# Effective mass of a skyrmion pair in a synthetic antiferromagnet

A synthetic antiferromagnet consists of two ferromagnetic layers coupled antiparallel through a nonmagnetic spacer. We place one rigid skyrmion in each layer. Each obeys a first-order equation of motion without a mass term, the two have opposite gyrocouplings $+G$ and $-G$, and the interlayer coupling binds their cores with an energy $\tfrac12 kd^2$ at separation $d$. This page shows that, at low frequency and small damping, the pair moves as one massive particle without Hall deflection:

$$
M\dot{\mathbf V}+2\Gamma\mathbf V=\mathbf F,\qquad M=\frac{G^2}{k},\qquad \mathbf d=\frac{G}{k}\,\hat{\mathbf z}\times\mathbf V .
$$

Here $\mathbf V$ is the velocity of the midpoint between the cores, $\mathbf F$ the total driving force on the pair, $\Gamma$ the friction coefficient of one skyrmion, and $\mathbf d$ the vector from the core in layer 2 to the core in layer 1.

## 1. Conventions and premises

We use SI units and right-handed axes, with the layers parallel to the $xy$-plane and $\mathbf r=(x,y)=r(\cos\varphi,\sin\varphi)$. The index $a=1,2$ labels the layers. The indices $i,j$ run over $x,y$ and are summed when repeated, and $\epsilon_{ij}$ is antisymmetric with $\epsilon_{xy}=1$. A dot denotes a time derivative. For any in-plane vector $\mathbf u$,

$$
(\hat{\mathbf z}\times\mathbf u)_i=-\epsilon_{ij}u_j,\qquad \hat{\mathbf z}\times(\hat{\mathbf z}\times\mathbf u)=-\mathbf u . \tag{1}
$$

**P1. Identical layers.** Both layers are unbounded and have the same thickness $t_F$, saturation magnetisation $M_s$, gyromagnetic ratio $\gamma>0$ and Gilbert damping $\alpha$. The magnetisation of layer $a$ is $M_s\mathbf m_a(\mathbf r,t)$, where $\mathbf m_a$ is a unit vector that is uniform across the thickness. The magnitude of the spin angular momentum per unit area is

$$
s=\frac{M_st_F}{\gamma}.
$$

**P2. Dynamics.** Each layer obeys the Landau–Lifshitz–Gilbert equation with a damping-like spin-orbit torque and without thermal noise:

$$
s\,\partial_t\mathbf m_a=\mathbf m_a\times\frac{\delta E}{\delta\mathbf m_a}+\alpha s\,\mathbf m_a\times\partial_t\mathbf m_a+\sigma\,\mathbf m_a\times(\mathbf p\times\mathbf m_a). \tag{2}
$$

The functional derivative of the energy $E$ is taken per unit area. The first term on the right is therefore $s$ times the precession term $-\gamma\,\mathbf m_a\times\mathbf B_a$, with the effective field $\mathbf B_a=-(M_st_F)^{-1}\,\delta E/\delta\mathbf m_a$.

**P3. Equal drive.** Both layers receive the same spatially uniform torque strength $\sigma(t)$ and the same polarisation $\mathbf p=-\hat{\mathbf y}$. We write $\sigma=\hbar\xi j_c/(2e)$, where $j_c$ is the current density, $\xi$ the torque efficiency per layer and $e$ the elementary charge.

**P4. Energy.** The energy is

$$
E=E_0[\mathbf m_1]+E_0[\mathbf m_2]+J\int\left(1+\mathbf m_1\cdot\mathbf m_2\right)d^2r,\qquad J>0 . \tag{3}
$$

The last term is the interlayer exchange, counted from its minimum at antiparallel alignment. The single-layer energy $E_0$ is unchanged by translations and by $\mathbf m\to-\mathbf m$. The model contains no applied field, no pinning and no magnetostatic interaction between the layers.

**P5. Rigid textures.** We take $E_0$ to have as a local minimum an axially symmetric Néel skyrmion,

$$
\mathbf m_0(\mathbf r)=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta), \tag{4}
$$

where $\theta(r)$ falls monotonically from $\theta(0)=\pi$ to $\theta(\infty)=0$. The field $\mathbf m_0$ is smooth, and $\mathbf m_0-\hat{\mathbf z}$ and its derivatives decay exponentially at large $r$. By P4, $-\mathbf m_0$ is a minimum of the same energy. We restrict the motion to translations of these two textures,

$$
\mathbf m_1=\mathbf m_0(\mathbf r-\mathbf X_1(t)),\qquad \mathbf m_2=-\mathbf m_0(\mathbf r-\mathbf X_2(t)), \tag{5}
$$

and require (2) to hold in its projection on these translations. This premise is what *weak coupling* means here: the interlayer exchange and the drive move the cores $\mathbf X_1$ and $\mathbf X_2$ and leave the shapes unchanged.

**P6. Small separation.** The distance between the cores is small compared with a length $\ell$ that is fixed by the profile and derived in section 4.

## 2. Equation of motion of one core

Consider one layer and drop its index. A translation by $\delta X_i$ changes the texture by $-\partial_i\mathbf m\,\delta X_i$, so (5) implies

$$
\partial_t\mathbf m=-\dot X_j\,\partial_j\mathbf m .
$$

A torque $\mathbf T$ perpendicular to $\mathbf m$ can be written as $\mathbf T=\mathbf m\times\mathbf b$ with $\mathbf b=\mathbf T\times\mathbf m$. The projection of $\mathbf b$ on a translation is $\mathbf b\cdot\partial_i\mathbf m=\mathbf T\cdot(\mathbf m\times\partial_i\mathbf m)$. We therefore take the scalar product of (2) with $\mathbf m\times\partial_i\mathbf m$ and integrate over the plane. Since $|\mathbf m|=1$ gives $\mathbf m\cdot\partial_i\mathbf m=0$, any vector $\mathbf b$ satisfies

$$
(\mathbf m\times\mathbf b)\cdot(\mathbf m\times\partial_i\mathbf m)=\mathbf b\cdot\partial_i\mathbf m . \tag{6}
$$

**Time derivative.** A cyclic permutation of the triple product turns the left side of (2) into

$$
-s\dot X_j\int\mathbf m\cdot(\partial_i\mathbf m\times\partial_j\mathbf m)\,d^2r=-4\pi sQ\,\epsilon_{ij}\dot X_j=4\pi sQ\,(\hat{\mathbf z}\times\dot{\mathbf X})_i .
$$

The first equality uses the antisymmetry of the integrand in $i$ and $j$ and defines the topological charge

$$
Q=\frac1{4\pi}\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,d^2r . \tag{7}
$$

The second equality follows from (1).

**Energy term.** By (6) and the chain rule, with $\partial\mathbf m/\partial X_i=-\partial_i\mathbf m$, this term gives the conservative force

$$
\int\frac{\delta E}{\delta\mathbf m}\cdot\partial_i\mathbf m\,d^2r=-\frac{\partial E}{\partial X_i}.
$$

**Damping term.** By (6) with $\mathbf b=\partial_t\mathbf m$, this term gives $-\alpha s\,\mathcal D_{ij}\dot X_j$, where

$$
\mathcal D_{ij}=\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,d^2r \tag{8}
$$

is dimensionless.

**Spin-orbit term.** By (6) with $\mathbf b=\mathbf p\times\mathbf m$, this term gives the driving force

$$
f_i=\sigma\int\mathbf p\cdot(\mathbf m\times\partial_i\mathbf m)\,d^2r . \tag{9}
$$

Collecting the four terms on one side and restoring the layer index, we obtain the Thiele equation

$$
G_a(\hat{\mathbf z}\times\dot{\mathbf X}_a)_i-\alpha s\,\mathcal D_{ij}\dot X_{a,j}-\frac{\partial E}{\partial X_{a,i}}+f_i=0,\qquad G_a=-4\pi sQ_a . \tag{10}
$$

This equation fixes our sign convention for the gyrocoupling $G_a$. It contains no acceleration, and in this sense each skyrmion is massless.

## 3. Coefficients of the two skyrmions

Introduce the unit vectors $\mathbf e_\theta=(\cos\theta\cos\varphi,\cos\theta\sin\varphi,-\sin\theta)$ and $\mathbf e_\varphi=(-\sin\varphi,\cos\varphi,0)$, so that $(\mathbf m_0,\mathbf e_\theta,\mathbf e_\varphi)$ is a right-handed orthonormal triad. With $\theta'=d\theta/dr$, differentiation of (4) gives

$$
\begin{aligned}
\partial_x\mathbf m_0&=\theta'\cos\varphi\;\mathbf e_\theta-\frac{\sin\theta}{r}\sin\varphi\;\mathbf e_\varphi,\\
\partial_y\mathbf m_0&=\theta'\sin\varphi\;\mathbf e_\theta+\frac{\sin\theta}{r}\cos\varphi\;\mathbf e_\varphi .
\end{aligned} \tag{11}
$$

**Gyrocoupling.** The cross product of these two vectors is $(\theta'\sin\theta/r)\,\mathbf m_0$. For layer 1, (7) becomes

$$
Q_1=\frac12\int_0^\infty\theta'\sin\theta\,dr=\frac12\left[\cos\theta(0)-\cos\theta(\infty)\right]=-1 .
$$

The integrand of (7) is cubic in $\mathbf m$ and changes sign under $\mathbf m\to-\mathbf m$, so $Q_2=+1$. Hence

$$
G_1=+G,\qquad G_2=-G,\qquad G=4\pi s . \tag{12}
$$

**Friction.** The off-diagonal element of (8) is proportional to the angular integral of $\sin\varphi\cos\varphi$, which vanishes. The angular integrals of $\cos^2\varphi$ and $\sin^2\varphi$ both equal $\pi$, so $\mathcal D_{ij}=\mathcal D\,\delta_{ij}$ with

$$
\mathcal D=\pi\int_0^\infty\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)r\,dr,\qquad \Gamma=\alpha s\,\mathcal D . \tag{13}
$$

The integrand of (8) is quadratic in $\mathbf m$, so both layers have the same friction coefficient $\Gamma$.

**Driving force.** Using $\mathbf m_0\times\mathbf e_\theta=\mathbf e_\varphi$ and $\mathbf m_0\times\mathbf e_\varphi=-\mathbf e_\theta$ in (11), we find

$$
\mathbf p\cdot(\mathbf m_0\times\partial_x\mathbf m_0)=-\theta'\cos^2\varphi-\frac{\sin\theta\cos\theta}{r}\sin^2\varphi .
$$

The corresponding expression with $\partial_y$ is proportional to $\sin\varphi\cos\varphi$ and integrates to zero. Thus $\mathbf f=\sigma L\,\hat{\mathbf x}$, with the length

$$
L=-\pi\int_0^\infty\left(r\theta'+\sin\theta\cos\theta\right)dr=\pi\int_0^\infty\left(\theta-\sin\theta\cos\theta\right)dr . \tag{14}
$$

The second form follows by partial integration, because $r\theta$ vanishes at both ends, and it shows that $L>0$. The integrand of (9) is quadratic in $\mathbf m$, so the two skyrmions feel the same force. The total force is

$$
\mathbf F=2\mathbf f=2\sigma L\,\hat{\mathbf x}. \tag{15}
$$

**Uncoupled cores.** For $J=0$, (10) reads $\pm G\,\hat{\mathbf z}\times\dot{\mathbf X}_a-\Gamma\dot{\mathbf X}_a+\mathbf f=0$, with the upper sign for layer 1. Substitution with the help of (1) confirms the solution

$$
\dot{\mathbf X}_a=\frac{\Gamma\,\mathbf f\pm G\,\hat{\mathbf z}\times\mathbf f}{G^2+\Gamma^2}. \tag{16}
$$

The uncoupled cores are thus deflected to opposite sides of the force, each by a Hall angle whose tangent is $G/\Gamma$.

## 4. The spring between the cores

Define the midpoint, its velocity and the separation by

$$
\mathbf X=\tfrac12(\mathbf X_1+\mathbf X_2),\qquad \mathbf V=\dot{\mathbf X},\qquad \mathbf d=\mathbf X_1-\mathbf X_2 .
$$

When (5) is inserted in (3), the two $E_0$ terms are independent of the core positions, by translation invariance. Two unit vectors satisfy $1-\mathbf n\cdot\mathbf n'=\tfrac12|\mathbf n-\mathbf n'|^2$, so the interlayer term is

$$
U=\frac J2\int\left|\mathbf m_0(\mathbf r-\mathbf X_1)-\mathbf m_0(\mathbf r-\mathbf X_2)\right|^2d^2r . \tag{17}
$$

Let $\boldsymbol\mu(\mathbf q)=\int(\mathbf m_0-\hat{\mathbf z})\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$. A shift by $\mathbf X_a$ multiplies this transform by $e^{-i\mathbf q\cdot\mathbf X_a}$, and the squared modulus of the difference of the two phase factors is $2(1-\cos\mathbf q\cdot\mathbf d)$. Parseval's theorem then gives

$$
U=J\int|\boldsymbol\mu|^2\,(1-\cos\mathbf q\cdot\mathbf d)\,\frac{d^2q}{(2\pi)^2}.
$$

A rotation of $\mathbf r$ about $\hat{\mathbf z}$ rotates $\mathbf m_0$ by the same angle, which preserves lengths, so $|\boldsymbol\mu|^2$ is independent of the direction of $\mathbf q$. It follows that $U$ is a function of $d=|\mathbf d|$, and we may evaluate it with $\mathbf d$ along $x$. The restoring force is

$$
U'(d)=J\int|\boldsymbol\mu|^2\,q_x\sin(q_xd)\,\frac{d^2q}{(2\pi)^2}.
$$

Replacing the sine by its argument gives $U'=kd$. By Parseval's theorem the integral of $q_x^2|\boldsymbol\mu|^2$ is that of $|\partial_x\mathbf m_0|^2$, so

$$
U=\tfrac12kd^2,\qquad k=J\mathcal D . \tag{18}
$$

The inequality $|\sin w-w|\le|w|^3/6$ bounds the error of this replacement:

$$
\frac{|U'(d)-kd|}{kd}\le\frac{d^2}{\ell^2},\qquad \ell^2=\frac{6\mathcal D}{\mathcal K},\qquad \mathcal K=\int\left|\partial_x^2\mathbf m_0\right|^2d^2r . \tag{19}
$$

This defines the length $\ell$ of P6. The angular average of $q_x^4$ is $\tfrac38q^4$, so $\mathcal K$ is $\tfrac38$ of the integral of $|\nabla^2\mathbf m_0|^2$. Differentiating (11) once more gives

$$
\nabla^2\mathbf m_0=\left(\theta''+\frac{\theta'}{r}-\frac{\sin\theta\cos\theta}{r^2}\right)\mathbf e_\theta-\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)\mathbf m_0 ,
$$

and therefore

$$
\mathcal K=\frac{3\pi}{4}\int_0^\infty\left[\left(\theta''+\frac{\theta'}{r}-\frac{\sin\theta\cos\theta}{r^2}\right)^2+\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)^2\right]r\,dr . \tag{20}
$$

Under P6 we use (18) from here on. The spring exerts the force $-k\mathbf d$ on core 1 and $+k\mathbf d$ on core 2.

## 5. Midpoint and separation

With (12), (13), (15) and (18), the two Thiele equations are

$$
\begin{aligned}
+G\,\hat{\mathbf z}\times\dot{\mathbf X}_1-\Gamma\dot{\mathbf X}_1-k\mathbf d+\tfrac12\mathbf F&=0,\\
-G\,\hat{\mathbf z}\times\dot{\mathbf X}_2-\Gamma\dot{\mathbf X}_2+k\mathbf d+\tfrac12\mathbf F&=0 .
\end{aligned} \tag{21}
$$

We use $\dot{\mathbf X}_1+\dot{\mathbf X}_2=2\mathbf V$ and $\dot{\mathbf X}_1-\dot{\mathbf X}_2=\dot{\mathbf d}$. In the sum of the two equations the spring forces cancel:

$$
G\,\hat{\mathbf z}\times\dot{\mathbf d}-2\Gamma\mathbf V+\mathbf F=0 . \tag{22}
$$

In their difference the driving forces cancel:

$$
2G\,\hat{\mathbf z}\times\mathbf V-\Gamma\dot{\mathbf d}-2k\mathbf d=0 . \tag{23}
$$

Because the gyrocouplings are opposite, the gyroscopic term of the sum contains the rate of change of the separation, and that of the difference contains the velocity of the midpoint.

## 6. The mass without damping

For $\Gamma=0$, equation (23) contains no time derivative of $\mathbf d$ and fixes the separation at each instant:

$$
\mathbf d=\frac Gk\,\hat{\mathbf z}\times\mathbf V . \tag{24}
$$

The cores are a distance $GV/k$ apart, across the velocity, and each lies $GV/(2k)$ from the midpoint. For motion along $+x$, core 1 is on the $+y$ side, the side to which (16) deflects it when it is uncoupled.

Differentiate (24), insert the result in (22), and use (1):

$$
G\,\hat{\mathbf z}\times\dot{\mathbf d}=\frac{G^2}{k}\,\hat{\mathbf z}\times(\hat{\mathbf z}\times\dot{\mathbf V})=-\frac{G^2}{k}\dot{\mathbf V}.
$$

Equation (22) becomes Newton's law,

$$
M\dot{\mathbf V}=\mathbf F,\qquad M=\frac{G^2}{k}. \tag{25}
$$

The inertia arises in two steps: by (24) a change of velocity requires a change of separation, and by (22) a change of separation requires a net force. The energy stored in the spring is

$$
\tfrac12kd^2=\tfrac12k\left(\frac{GV}{k}\right)^2=\tfrac12MV^2 ,
$$

so the kinetic energy of the pair is the interlayer exchange energy of its two displaced textures.

## 7. The mass with damping

For $\Gamma>0$ define the momentum $\mathbf P$ and the time $\tau_d$ by

$$
\mathbf P=-G\,\hat{\mathbf z}\times\mathbf d,\qquad \tau_d=\frac{\Gamma}{2k}.
$$

In components, $P_x=Gd_y$ and $P_y=-Gd_x$. Equation (22) is then the momentum balance

$$
\dot{\mathbf P}=\mathbf F-2\Gamma\mathbf V . \tag{26}
$$

Equation (23), divided by $2k$, reads $\mathbf d+\tau_d\dot{\mathbf d}=(G/k)\,\hat{\mathbf z}\times\mathbf V$. Applying $-G\,\hat{\mathbf z}\times$ to both sides and using (1) gives

$$
\mathbf P+\tau_d\dot{\mathbf P}=M\mathbf V . \tag{27}
$$

Equations (26) and (27) are equivalent to (21). To eliminate $\mathbf V$, introduce

$$
\eta=\frac\Gamma G=\frac{\alpha\mathcal D}{4\pi},\qquad \tau_0=\frac{M}{2\Gamma},\qquad \tau=(1+\eta^2)\,\tau_0 . \tag{28}
$$

These definitions give $\tau_d/\tau_0=\Gamma^2/G^2=\eta^2$, and hence $\tau=\tau_0+\tau_d$. Multiplying (26) by $\tau_0$ gives $\tau_0\dot{\mathbf P}=\tau_0\mathbf F-M\mathbf V$, and substitution of (27) for $M\mathbf V$ leaves

$$
\tau\dot{\mathbf P}+\mathbf P=\tau_0\mathbf F . \tag{29}
$$

### No Hall deflection

Equations (27) and (29) contain no cross product, so their $x$ and $y$ components are independent. With the force along $x$, the $y$ component of (29) is $\tau\dot P_y+P_y=0$. If the cores coincide initially, $P_y$ stays zero, and (27) gives $V_y=0$ at all later times. The midpoint then moves along the force, and the separation, with $d_x=-P_y/G=0$, is perpendicular to it. This holds for any damping and any time dependence of $\sigma$. A nonzero initial $d_x$ decays as $e^{-t/\tau}$, together with the transverse velocity that it causes.

### Low frequency

Let all quantities vary as $e^{-i\omega t}$ with $\omega>0$. Equation (27) gives $\mathbf P=M\mathbf V/(1-i\omega\tau_d)$. Inserting this in (26), and solving the definition of $\mathbf P$ for $\mathbf d$, we obtain

$$
\mathbf F=\left[2\Gamma-\frac{i\omega M}{1-i\omega\tau_d}\right]\mathbf V,\qquad \mathbf d=\frac{G}{k}\,\frac{\hat{\mathbf z}\times\mathbf V}{1-i\omega\tau_d}. \tag{30}
$$

A particle of mass $M$ and friction coefficient $2\Gamma$ has $\mathbf F=(2\Gamma-i\omega M)\mathbf V$. The inertial term of (30) differs from that of the particle by the factor $1/(1-i\omega\tau_d)$, and the separation differs from (24) by the same factor. Its distance from unity is

$$
\left|\frac1{1-i\omega\tau_d}-1\right|=\frac{\omega\tau_d}{\sqrt{1+\omega^2\tau_d^2}}<\omega\tau_d .
$$

*Low frequency* therefore means $\omega\tau_d\ll1$. The coefficient of $-i\omega$ in the expansion of the bracket in (30) about $\omega=0$ is $G^2/k$ for any damping.

### Small damping

The particle relaxes at the rate $1/\tau_0$. This rate is itself a low frequency when $\tau_d/\tau_0=\eta^2\ll1$, which is what *small damping* means here. Under this condition there is a window $1/\tau_0\ll\omega\ll1/\tau_d$ in which the mass description holds and the inertial term exceeds the friction, by the factor $\omega\tau_0$.

The plot below compares the velocity amplitude of the pair from (30) with that of the particle, for the skyrmion profile of section 10, with the damping assumed there, $\alpha$ = 0.02 ($\eta$ = 0.0268), and with two larger values. Inside the window the pair follows the particle, whose amplitude falls as $1/\omega$, while above $1/\tau_d$ it levels off at $2\Gamma|V|/|F|=\eta^2/(1+\eta^2)$. The two ends of the window differ by the factor $1/\eta^2$, so it narrows as the damping grows.

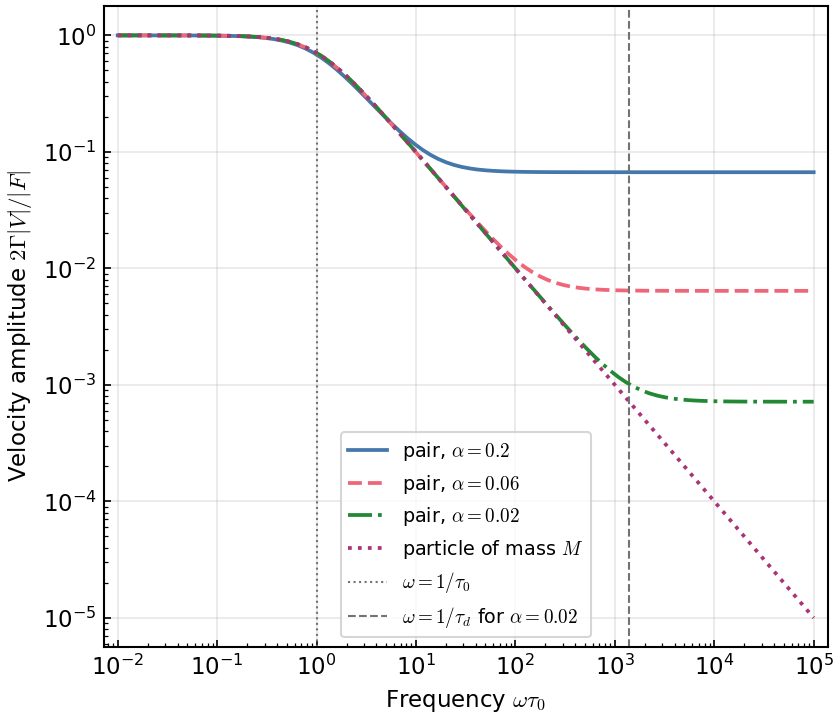

## 8. Response to a force step

Let the cores coincide until $t=0$, when a constant force $F\hat{\mathbf x}$ is switched on, and write $V_\infty=F/(2\Gamma)$. Since $\tau_0F=MV_\infty$, the solution of (29) with $\mathbf P(0)=0$ is $P_x=MV_\infty(1-e^{-t/\tau})$. The separation follows from $d_y=P_x/G$ and the velocity from (27):

$$
d_y(t)=d_\infty\left(1-e^{-t/\tau}\right),\qquad V_x(t)=V_\infty\left(1-\frac{e^{-t/\tau}}{1+\eta^2}\right),\qquad d_\infty=\frac{GV_\infty}{k}. \tag{31}
$$

Just after the step the spring is still relaxed and $V_x=V_\infty\eta^2/(1+\eta^2)$, which equals the longitudinal velocity (16) of an uncoupled core. At long times the motion is steady and (24) holds for any damping.

The particle of mass $M$, started from rest, has the velocity $V_N=V_\infty(1-e^{-t/\tau_0})$. To compare the two, set $w=t/\tau_0$ and $\Phi(\lambda)=e^{-w/\lambda}/\lambda$, so that

$$
\frac{V_x-V_N}{V_\infty}=\Phi(1)-\Phi(1+\eta^2),\qquad \frac{d\Phi}{d\lambda}=\frac{(w/\lambda-1)\,e^{-w/\lambda}}{\lambda^2}.
$$

For $v\ge0$ we have $|v-1|\le e^{v}$, so $|d\Phi/d\lambda|\le1/\lambda^2$. Integrating this bound from $1$ to $1+\eta^2$ gives, for all $t>0$,

$$
\frac{|V_x-V_N|}{V_\infty}\le\frac{\eta^2}{1+\eta^2}. \tag{32}
$$

The separation in (31) rises monotonically to $d_\infty$. Premise P6 is therefore met throughout the motion if $d_\infty\ll\ell$, that is, if $V_\infty\ll k\ell/G$.

## 9. Result

Under P1–P6, for $\omega\tau_d\ll1$ and $\eta^2\ll1$, the pair obeys

$$
\boxed{\;M\dot{\mathbf V}+2\Gamma\mathbf V=\mathbf F,\qquad M=\frac{G^2}{k},\qquad \mathbf d=\frac Gk\,\hat{\mathbf z}\times\mathbf V\;} \tag{33}
$$

and has no Hall deflection. With (12) and (18), the mass in terms of the layer parameters is

$$
M=\frac{16\pi^2M_s^2t_F^2}{\gamma^2J\mathcal D}. \tag{34}
$$

At fixed profile, the mass, the time $\tau_0$ and the separation at a given speed are all proportional to $1/J$. The terminal velocity $V_\infty=\sigma L/\Gamma$ is independent of $J$.

## 10. Numerical illustration

We take a model of a CoFeB/Ru/CoFeB stack whose Ru spacer is assumed thick enough to leave a weak antiferromagnetic coupling. The spacer enters through the value of $J$. For the skyrmion of P5 we assume the profile

$$
\theta(r)=2\arctan\frac{\sinh(R/\Delta)}{\sinh(r/\Delta)},
$$

where $R$ is the radius at which $m_z=0$ and $\Delta$ is the wall width. All values in the following table are assumed, so the results are those of the model and are not measured properties of CoFeB or Ru.

| Assumed parameter | Value |
|---|---|
| Saturation magnetisation $M_s$ | 10⁶ A/m |
| Layer thickness $t_F$ | 1 nm |
| $g$-factor, with $\gamma=g\mu_B/\hbar$ and $\mu_B$ the Bohr magneton | 2 |
| Gilbert damping $\alpha$ | 0.02 |
| Interlayer coupling $J$ | 0.005 mJ/m² |
| Skyrmion radius $R$ | 20 nm |
| Wall width $\Delta$ | 10 nm |
| Torque efficiency $\xi$ | 0.1 |

**Coefficients.** Numerical integration of (13), (14) and (20) gives $\mathcal D$ = 16.8, $L$ = 199 nm and, through (19), $\ell$ = 26.3 nm. The gyrocoupling is $G$ = 7.14 × 10⁻¹⁴ kg/s, the friction coefficient is $\Gamma$ = 1.91 × 10⁻¹⁵ kg/s, and the spring constant is $k$ = 8.41 × 10⁻⁵ N/m. By (16), an uncoupled core would move 37.4 times as fast across the force as along it.

**Mass.** The bound pair has the mass $M=G^2/k$ = **6.07 × 10⁻²³ kg**. Its time scales are $\tau_0$ = 15.9 ns and $\tau_d$ = 11.4 ps, and its damping ratio is $\eta$ = 0.0268.

**Current step.** A current density $j_c$ = 5 × 10⁸ A/m², switched on at $t=0$, exerts the total force $F$ = 6.56 × 10⁻¹⁵ N. The midpoint accelerates along this force towards $V_\infty$ = 1.72 m/s. By (32), its velocity differs from that of the particle of mass $M$ by at most 0.072 % of $V_\infty$. At the terminal velocity the cores are $d_\infty=GV_\infty/k$ = **1.46 nm** apart, perpendicular to the motion, and the spring holds the energy $\tfrac12MV_\infty^2$ = 8.94 × 10⁻²³ J. At this separation (19) limits the relative error of the linear spring force to 0.31 %, so P6 is satisfied throughout the motion.